# Reading Gaussian exponents from an inverted helium potential

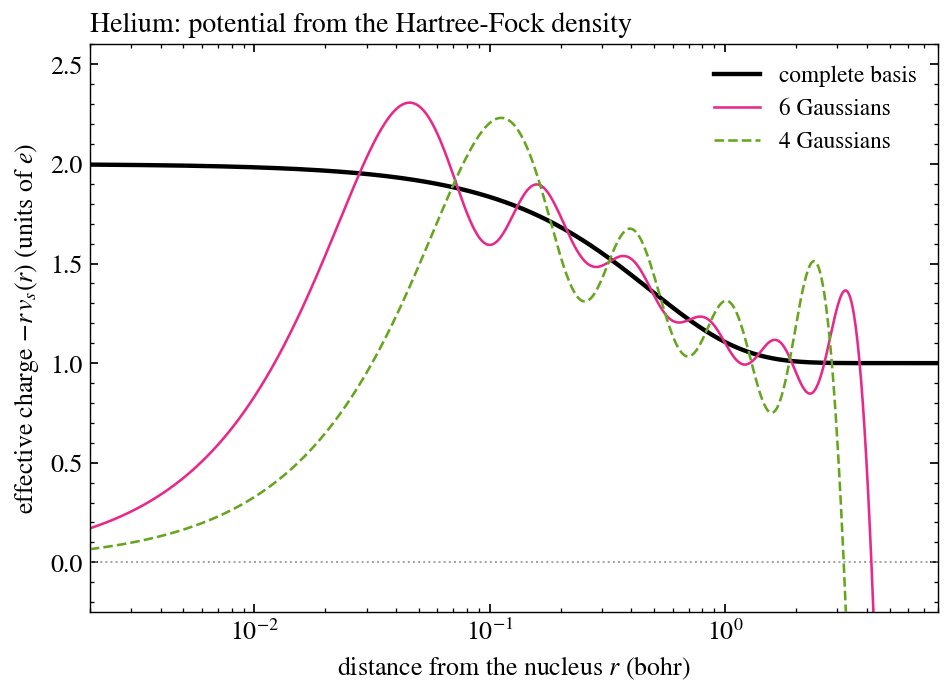

The coloured curves come from inverting Hartree-Fock densities of ground-state helium. The doubly occupied orbital $\phi$, expanded in s-type Gaussians, gives the local potential

$$v_s=\varepsilon+\frac{\nabla^2\phi}{2\phi},\qquad \varepsilon=-0.918\ \text{hartree}.$$

The black curve needs no second derivative: it is the nuclear attraction plus half the Hartree repulsion, with the repulsion evaluated from the six-Gaussian density.

On the left flank, the effective charge $q=-rv_s$ can be read to about $\pm0.02$. Dividing by $r$ recovers the potential, in hartree.

| $r$ (bohr) | $q$, 6 Gaussians | $-v_s$ | $q$, 4 Gaussians | $-v_s$ |
|---:|---:|---:|---:|---:|
| 0.005 | 0.42 | 84 | 0.16 | 32 |
| 0.01 | 0.83 | 83 | 0.33 | 33 |
| 0.02 | 1.54 | 77 | 0.65 | 33 |

The steep flanks are nearly flat potential floors. Across the table $q$ rises about fourfold, while $v_s$ changes little; the magenta floor is just starting to bend at the last entry. The logarithmic axis draws a constant potential as a rising curve.

The floor depth measures an exponent. For one Gaussian $e^{-\alpha r^2}$,

$$\frac{\nabla^2\phi}{2\phi}=2\alpha^2r^2-3\alpha .$$

At the nucleus a sum of Gaussians therefore gives $v_s(0)=\varepsilon-3\bar\alpha$, where $\bar\alpha$ is the mean exponent weighted by each function's contribution to $\phi(0)$. The magenta floor, at about $-84$, yields $\bar\alpha\approx(84-0.9)/3\approx28\ \text{bohr}^{-2}$. The tightest function in that set has exponent 234, so the depth reports how strongly the tight functions are used, as well as how tight they are.

The other end of the basis is written at the right edge. There the most diffuse Gaussian dominates, and $\alpha$ is its own exponent. Where a coloured curve falls through the dotted line, at $r_0$, the potential vanishes and

$$\alpha=\frac{3+\sqrt{9+8|\varepsilon|r_0^2}}{4r_0^2}.$$

For magenta, $r_0\approx4.2$ bohr gives $\alpha\approx0.21\ \text{bohr}^{-2}$; an error of 0.1 bohr in the reading shifts this by only 0.006.

Now take $r_0$ from the dashed green curve and repeat the calculation. The most diffuse exponent in that set is 0.298, so the result tests your reading. One zero crossing recovers a basis parameter without a fit to the density, because the inversion turns the Gaussian tail into a parabola whose curvature is set by $\alpha$.